## Runaway time of the hole-trapping feedback model

An oxide of thickness $t_{ox}$ and permittivity $\varepsilon$ lies between two plane electrodes at a constant voltage $V>0$. Electrons enter at the cathode, and holes created at the anode drift towards the cathode. Trapped holes form a sheet of charge $Q_p\ge 0$ per unit area at a distance $x$ from the anode. Fields are counted positive when they point from the anode to the cathode, and $V$ is the potential drop across the oxide itself. The initial field, without trapped charge, is $E_0=V/t_{ox}$.

### Problem 1. The field at the cathode

Find the fields $E_c$ between cathode and sheet and $E_a$ between sheet and anode. Which position of the sheet gives the stronger effect on $E_c$?

**Solution.** Gauss's law for a thin box around the positive sheet gives

$$E_c-E_a=\frac{Q_p}{\varepsilon}.$$

The region next to the cathode has width $t_{ox}-x$, and the region next to the anode has width $x$. The voltage is therefore

$$V=E_c(t_{ox}-x)+E_a x=E_c t_{ox}-\frac{Q_p x}{\varepsilon}.$$

Solving for the cathode field,

$$E_c=E_0+\frac{Q_p x}{\varepsilon t_{ox}},\qquad E_a=E_0-\frac{Q_p (t_{ox}-x)}{\varepsilon t_{ox}}.$$

At fixed $Q_p$ the rise of $E_c$ is proportional to $x$. A sheet far from the anode, and so near the cathode, has the stronger effect. The same charge lowers the field at the anode.

### Problem 2. The feedback equation

Let the injected electron current density have the magnitude $J=J_0\exp(-B/E_c)$. Each injected electron creates on average $\alpha_0\exp(-H/E_c)$ holes, and a fraction $\eta$ of these is trapped in the sheet. The quantities $J_0$, $B$, $\alpha_0$, $H$, $\eta$ and $x$ are constant, traps remain available, and trapped holes are neither released nor neutralised. The sheet lies beyond the exit of the tunnelling barrier, so that $E_c$ governs the injection. Derive the equation of motion of $E_c$.

**Solution.** The trapped charge grows at the rate

$$\frac{dQ_p}{dt}=\eta\,\alpha_0 e^{-H/E_c}\,J_0e^{-B/E_c}.$$

Since $V$, $x$ and $t_{ox}$ are constant, differentiation of the result of Problem 1 gives $dE_c/dt=(x/\varepsilon t_{ox})\,dQ_p/dt$. Hence

$$\frac{dE_c}{dt}=K e^{-G/E_c},\qquad G=B+H,\qquad K=\frac{\eta\,\alpha_0J_0\,x}{\varepsilon t_{ox}}.$$

Here $G$ is a field and $K$ is a field per time. The right-hand side increases with $E_c$: trapped holes raise the cathode field, and the higher field speeds up the trapping. This is the positive feedback.

### Problem 3. Time to reach a critical field

Breakdown is declared when $E_c$ reaches a finite critical field $E_f>E_0$. Express the time $T(E_f)$ in closed form. Does the field become infinite after a finite time?

**Solution.** Separation of variables gives

$$T(E_f)=\frac1K\int_{E_0}^{E_f}e^{G/E}\,dE .$$

An antiderivative follows from the exponential integral, for which $d\,\mathrm{Ei}(u)/du=e^u/u$. Take

$$\Phi(E)=E\,e^{G/E}-G\,\mathrm{Ei}(G/E).$$

Its derivative is

$$\Phi'(E)=e^{G/E}-\frac GE e^{G/E}+\frac GE e^{G/E}=e^{G/E}.$$

Therefore

$$T(E_f)=\frac{\Phi(E_f)-\Phi(E_0)}{K}.$$

The integrand exceeds 1, so that $T(E_f)>(E_f-E_0)/K$. This bound grows without limit as $E_f\to\infty$. The equation of Problem 2 thus has no singularity at a finite time, and a runaway time needs a finite critical field for its definition.

### Problem 4. The runaway time for a steep exponential

Let $u_0=G/E_0\gg1$ while the ratio $r=E_f/E_0>1$ is held fixed. Find the leading form of $T$ and its first correction.

**Solution.** With $u=G/E$ one has $dE=-G\,du/u^2$. Writing $u=u_0-s$ then gives

$$T=\frac GK\int_{G/E_f}^{u_0}\frac{e^u}{u^2}\,du
=\frac{E_0^2}{GK}\,e^{G/E_0}\,I,\qquad
I=\int_0^{S}\frac{e^{-s}}{(1-s/u_0)^2}\,ds,$$

with $S=u_0(1-1/r)$. For $v=s/u_0$ the algebraic identity

$$\frac1{(1-v)^2}=1+2v+\frac{v^2(3-2v)}{(1-v)^2}$$

holds. On the range of integration $1-v\ge1/r$, so the last term lies between 0 and $3r^2v^2$. Its contribution to $I$ is at most $6r^2/u_0^2$, because $\int_0^\infty s^2e^{-s}ds=2$. The first two terms give

$$1-e^{-S}+\frac{2}{u_0}\left[1-(1+S)e^{-S}\right].$$

Since $S$ grows in proportion to $u_0$, the terms with $e^{-S}$ vanish faster than any power of $1/u_0$. Hence $I=1+2/u_0+O(u_0^{-2})$, and

$$\boxed{\,t_{BD}=\frac{E_0^2}{GK}\exp\!\left(\frac G{E_0}\right)\,},\qquad
T=t_{BD}\left[1+\frac{2E_0}{G}+O\!\left(\frac{E_0^2}{G^2}\right)\right].$$

The critical field has dropped out of the leading term and of the first correction. The field scale $E_0^2/G$ in front of the exponential is the rise of $E_c$ that would occur during $t_{BD}$ at the initial rate $K e^{-G/E_0}$.

### Problem 5. The last stage and the choice of critical field

(a) Bound the change of $T$ when the critical field is moved from $E_1$ to $E_2>E_1>E_0$. (b) Linearise the exponent about $E_0$, and find the course of the field and of the current.

**Solution.** (a) The integrand $e^{G/E}$ decreases with $E$, so

$$T(E_2)-T(E_1)=\frac1K\int_{E_1}^{E_2}e^{G/E}dE<\frac{E_2-E_1}{K}e^{G/E_1}.$$

Division by $t_{BD}$ gives

$$\frac{T(E_2)-T(E_1)}{t_{BD}}<\frac{G(E_2-E_1)}{E_0^2}
\exp\!\left[-G\left(\frac1{E_0}-\frac1{E_1}\right)\right].$$

For fixed ratios $E_1/E_0$ and $E_2/E_0$ the right-hand side vanishes exponentially as $G/E_0\to\infty$. This is the precise sense in which the runaway time is nearly independent of the critical field.

(b) To first order, $1/E_c\approx1/E_0-(E_c-E_0)/E_0^2$. The equation of motion becomes

$$\frac{dE_c}{dt}=Ke^{-G/E_0}\exp\!\left[\frac{G(E_c-E_0)}{E_0^2}\right].$$

Separation of variables with $E_c(0)=E_0$ yields

$$E_c(t)=E_0-\frac{E_0^2}{G}\ln\!\left(1-\frac t{t_{BD}}\right).$$

The linearised field diverges at $t_{BD}$. With the same linearisation in the current law,

$$\frac{J(t)}{J(0)}=\left(1-\frac t{t_{BD}}\right)^{-B/G}.$$

Because $1/E$ is convex, its tangent at $E_0$ lies below it for $E>E_0$. The linearised equation thus overestimates the rate, and integration gives the lower bound

$$T(E_f)>t_{BD}\left\{1-\exp\!\left[-\frac{G(E_f-E_0)}{E_0^2}\right]\right\}.$$

### Problem 6. A weak spot in a gate oxide

A model gate oxide carries a voltage of 10.8 V. A weak spot covers a fraction $f=$ 10⁻⁶ of the capacitor area and is thinner than the rest. The trapped holes lie at the same distance $d$ from the cathode everywhere, so that $x=t_{ox}-d$ in each region. All parameters in the table are assumed.

| Assumed parameter | Value |
|---|---|
| capacitor area | 1 mm² |
| thickness of the spot, $t_s$ | 10.8 nm |
| thickness of the rest, $t_r$ | 12 nm |
| distance of the holes from the cathode, $d$ | 4 nm |
| relative permittivity | 3.9 |
| injection barrier | 3 eV |
| $B$ | 24 V/nm |
| $H$ | 8 V/nm |
| $J_0$ | 10⁸ A/cm² |
| $\alpha_0$ | 0.1 |
| $\eta$ | 0.01 |

Treat the spot as a plane capacitor in parallel with the rest, without edge effects. Breakdown is declared when the current through the spot equals the initial current through the rest. Find the critical field and the runaway time, and determine how the area fraction enters.

**Solution.** *Geometry and initial fields.* A square spot has a side of 1000 nm, which is 92.6 times its thickness. The initial fields are $E_0=V/t_s=$ 1.00 V/nm in the spot and $E_r=V/t_r=$ 0.900 V/nm in the rest. A triangular barrier ends at a distance from the cathode equal to its height divided by $qE_c$, where $q$ is the elementary charge. This distance is 3.00 nm in the spot and 3.33 nm in the rest at the start. Both are smaller than $d$, as Problem 2 requires, and they shrink as $E_c$ rises.

*Critical field.* Equality of the two currents, after division by the total area and $J_0$, reads

$$f e^{-B/E_f}=(1-f)e^{-B/E_r}.$$

Taking logarithms,

$$\frac1{E_f}=\frac1{E_r}-\frac1B\ln\frac{1-f}{f}.$$

A finite positive solution requires $B/E_r>\ln[(1-f)/f]$. Here the two sides are 26.7 and 13.8, and the critical field is $E_f=$ 1.87 V/nm.

By Problem 1 the spot then holds a charge $Q_p=\varepsilon t_s(E_f-E_0)/x$, which corresponds to 2.97 × 10¹³ trapped holes per cm². The field at its anode is still positive, at 0.490 V/nm, so the field has not reversed anywhere in the spot.

*Runaway time.* The sum $G=B+H$ is 32.0 V/nm, which gives $G/E_0=$ 32.0. With $x=t_s-d$, Problem 2 gives $K=$ 1.82 × 10¹⁰ V/(nm s). The boxed formula yields

$t_{BD}=$ 135 s.

The full integral of Problem 3 up to $E_f$ gives $T=$ 145 s. The ratio $T/t_{BD}$ is 1.069, against 1.062 from the first correction $1+2E_0/G$.

*Role of the area fraction.* At fixed thicknesses and voltage, $f$ enters through $E_f$ alone, since neither $K$ nor $E_0$ contains it. For a larger spot with $f=$ 10⁻³ the critical field would be 1.21 V/nm. The time $T$ would then be shorter by 0.525 per cent.

How strongly does the runaway time of the spot depend on the critical field? The plot shows the full integral $T(E_f)$ and the lower bound from the linearised exponent of Problem 5, both at fixed $E_0=$ 1.00 V/nm and $G/E_0=$ 32.0. Both curves rise steeply just above $E_0$ and then level off, the bound at $t_{BD}$ and the full integral slightly higher, and the critical fields for both area fractions lie on the flat part.

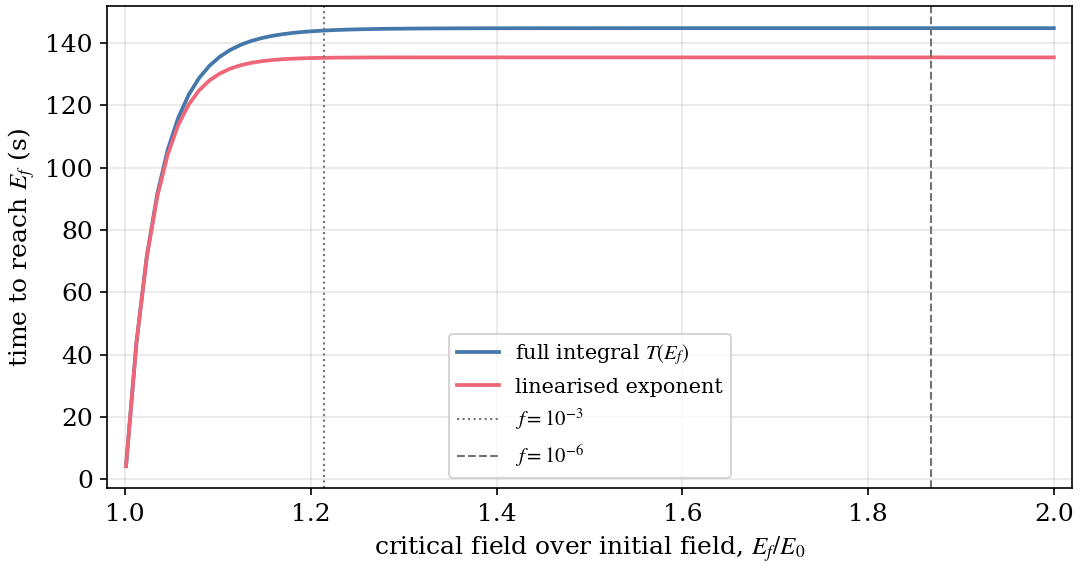

*Visibility of the spot.* At the start the spot carries 1.44 × 10⁻⁵ times the current of the rest. Let $E_p$ be the field at which its current reaches a fraction $p=$ 0.01 of the initial current of the rest. The condition $f e^{-B/E_p}=p(1-f)e^{-B/E_r}$ gives $E_p=$ 1.37 V/nm. From there to breakdown the time left is

$$T(E_f)-T(E_p)=\frac1K\int_{E_p}^{E_f}e^{G/E}\,dE,$$

which equals 45.5 ms. For all but this last interval the spot's current stays below the fraction $p$ of the initial current of the rest.

*The rest of the capacitor.* The same integral, with $E_r$ as the lower limit and $x=t_r-d$, gives the time in which the rest would reach the same critical field. It is 26.6 times as long as $T$. In this model the small thin region therefore sets the lifetime of the capacitor, although its initial share of the current is 1.44 × 10⁻⁵.